\section{Lateral drift through focus of a two-beam coherent image}

Two coherent plane waves form straight fringes whose planes of constant phase bisect the two propagation directions. If the bisector is tilted from the optical axis, the printed position moves with focus while the contrast stays fixed. A model with two plane-wave modes shows this in closed form.

\subsection{The two-mode model}

The lines run along $y$, $x$ is the lateral coordinate on the wafer side, and $z$ is measured along the optical axis in the direction of propagation, with $z=0$ at nominal focus. The time factor is $e^{-i\omega t}$. Each order $j$ travels at a signed angle $\theta_j$ to the axis, and its pupil sine is $s_j=n\sin\theta_j$, where $n$ is the real refractive index of the image medium. The lens is free of aberrations, the medium is uniform, and no reflected waves are included.

The exposure is dry, with $n=1$, ArF laser light of vacuum wavelength $\lambda=193$ nm, numerical aperture $\mathrm{NA}=0.93$ and wafer-side pitch $p=130$ nm. One source point sends the zero order of the mask grating to $s_0=0.80$. The grating orders lie at $s_0+m\lambda/p$ with integer $m$, and their spacing is $\lambda/p=1.485$. The order $m=-1$ therefore has
\begin{equation}
s_1=s_0-\frac{\lambda}{p}=-0.6846.
\end{equation}
Both sines lie within the aperture. The neighbours $m=1$ and $m=-2$ would need sines of $2.28$ and $-2.17$, which lie outside it, and all further orders lie farther out. The image thus contains two modes.

Both waves are polarized along $y$, so their fields add as scalars. The zero order has unit amplitude, and the first order has an assumed relative amplitude $\rho=0.6$. Both amplitudes are real and positive at $x=z=0$. With $k=2\pi/\lambda$ and $n=1$, the field is
\begin{equation}
E(x,z)=e^{ik(x\sin\theta_0+z\cos\theta_0)}
+\rho\,e^{ik(x\sin\theta_1+z\cos\theta_1)}.
\end{equation}

\subsection{Closed-form solution}

Taking the intensity as $I=|E|^2$ gives
\begin{equation}
I=1+\rho^2+2\rho\cos\Phi,
\end{equation}
where $\Phi$ is the phase difference of the two waves:
\begin{equation}
\Phi=k\left[x(\sin\theta_0-\sin\theta_1)
+z(\cos\theta_0-\cos\theta_1)\right].
\end{equation}
Define the mean angle $\beta=(\theta_0+\theta_1)/2$ and the half-difference $\delta=(\theta_0-\theta_1)/2$. The sum-to-product formulas are
\begin{equation}
\sin\theta_0-\sin\theta_1=2\cos\beta\sin\delta,\qquad
\cos\theta_0-\cos\theta_1=-2\sin\beta\sin\delta.
\end{equation}
Since $k(\sin\theta_0-\sin\theta_1)=2\pi/p$, the phase difference becomes
\begin{equation}
\Phi=\frac{2\pi}{p}\left(x-z\tan\beta\right).
\end{equation}
The bright fringe that starts at $x=0$ keeps $\Phi=0$, so it follows
\begin{equation}
x_{\max}(z)=z\tan\beta .
\end{equation}
The extreme intensities are $(1+\rho)^2$ and $(1-\rho)^2$ at every $z$. The contrast is therefore independent of focus:
\begin{equation}
V=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}
=\frac{2\rho}{1+\rho^2}=0.882.
\end{equation}

For the given orders, $\theta_0=53.13^\circ$ and $\theta_1=-43.21^\circ$. Their mean is $\beta=4.96^\circ$, and the drift is $\tan\beta=0.08683$. A focus change of 100 nm moves the fringes by 8.68 nm toward positive $x$.

\subsection{The general statement}

Now let the medium have any real index $n$, and let the two waves have constant complex vector amplitudes $\mathbf A_0$ and $\mathbf A_1$ with $\mathbf A_0\cdot\mathbf A_1^*\neq0$. Both waves propagate, so $|s_j|<n$, and their sines differ. The axial components of the wave vectors are $kc_j$, with
\begin{equation}
c_j=\sqrt{n^2-s_j^2}>0 .
\end{equation}
The interference term has the phase $k[(s_0-s_1)x+(c_0-c_1)z]$ plus a constant. Holding this phase fixed gives
\begin{equation}
\frac{dx}{dz}=-\frac{c_0-c_1}{s_0-s_1}.
\end{equation}
From the definition of $c_j$,
\begin{equation}
(c_0-c_1)(c_0+c_1)=c_0^2-c_1^2=-(s_0-s_1)(s_0+s_1).
\end{equation}
Dividing by $(s_0-s_1)(c_0+c_1)$ and changing the sign yields the drift
\begin{equation}
D\equiv\frac{dx}{dz}=\frac{s_0+s_1}{\sqrt{n^2-s_0^2}+\sqrt{n^2-s_1^2}} .
\end{equation}
The contrast is $2|\mathbf A_0\cdot\mathbf A_1^*|/(|\mathbf A_0|^2+|\mathbf A_1|^2)$. It contains no $z$, so it stays constant through focus.

\subsection{Comparison of model and general statement}

For the model, the cosines are $c_0=0.6000$ and $c_1=0.7289$, and the general formula gives $D=0.08683$. This agrees with $\tan\beta$, as the identity
\begin{equation}
\frac{\sin\theta_0+\sin\theta_1}{\cos\theta_0+\cos\theta_1}
=\tan\frac{\theta_0+\theta_1}{2}
\end{equation}
requires. The table makes the comparison on the intensity itself. Its second column is the position of the maximum, found by solving $\partial I/\partial x=0$ for the squared sum of the two fields. The third column is $Dz$, and the last is the contrast from the maximum and minimum found in that plane.

\begin{center}
\begin{tabular}{cccc}
\hline
$z$ (nm) & $x_{\max}$ (nm) & $Dz$ (nm) & contrast \\
\hline
50 & 4.34 & 4.34 & 0.882 \\
100 & 8.68 & 8.68 & 0.882 \\
200 & 17.4 & 17.4 & 0.882 \\
\hline
\end{tabular}
\end{center}

Replacing both cosines by $n$ would give the small-angle drift $(s_0+s_1)/(2n)$. Because $c_0+c_1<2n$ whenever either sine is nonzero, this underestimates the magnitude of a nonzero drift. Here it predicts 5.77 nm of motion over 100 nm of focus, compared with 8.68 nm from the full formula.

\subsection{Removing the drift}

The denominator of $D$ is positive, so the drift vanishes if and only if $s_1=-s_0$. At fixed pitch this condition sets the illumination:
\begin{equation}
s_0=\frac{\lambda}{2p}=0.7423,\qquad s_1=-\frac{\lambda}{2p}.
\end{equation}
Both orders then lie within the aperture, and the fringe planes are parallel to the optical axis. The amplitude ratio $\rho$ does not enter this condition.

The full drift $D$ and the small-angle drift both pass through zero at $s_0=\lambda/(2p)$, and they separate increasingly on either side, with $D$ the larger in magnitude. They are plotted against $s_0$ at fixed $\lambda=193$ nm, $p=130$ nm and $n=1$, over the range in which both orders lie within the aperture $\mathrm{NA}=0.93$.

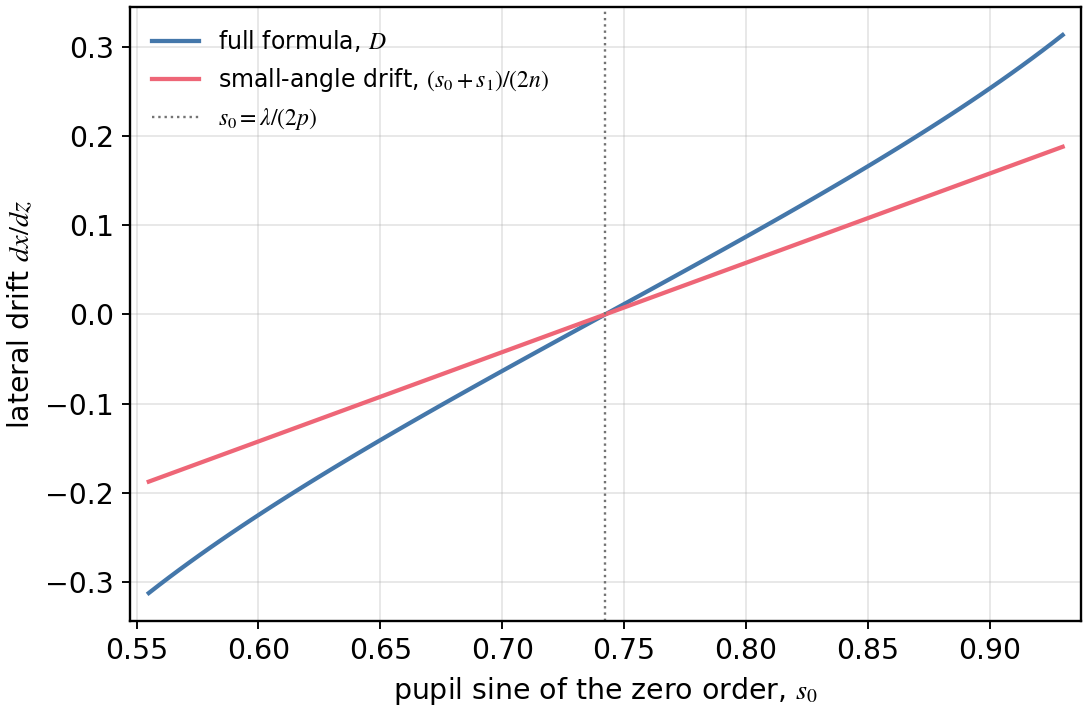

\subsection{A mirrored source point turns drift into contrast loss}

Keep the original $s_0=0.80$ and add a second source point of equal strength, incoherent with the first. Let its two orders have sines $-s_0$ and $-s_1$ and the same amplitudes as before. Its intensity is $I(-x,z)$, so its fringes drift at $-D$. Adding the two intensities gives
\begin{equation}
I(x,z)+I(-x,z)=2(1+\rho^2)\left[1+V\cos\frac{2\pi x}{p}
\cos\frac{2\pi Dz}{p}\right].
\end{equation}
The lateral drift cancels, but the contrast is now $V|\cos(2\pi Dz/p)|$. At $z=100$ nm it has fallen from $0.882$ to $0.806$. It first reaches zero at
\begin{equation}
|z|=\frac{p}{4|D|}=374\ \text{nm}.
\end{equation}
Each source point alone keeps its full contrast at this defocus. The fringes vanish in the sum because the two patterns have moved a quarter pitch in opposite directions and are half a pitch apart. Setting $s_0=\lambda/(2p)$ makes $D=0$ for both points and removes this loss as well.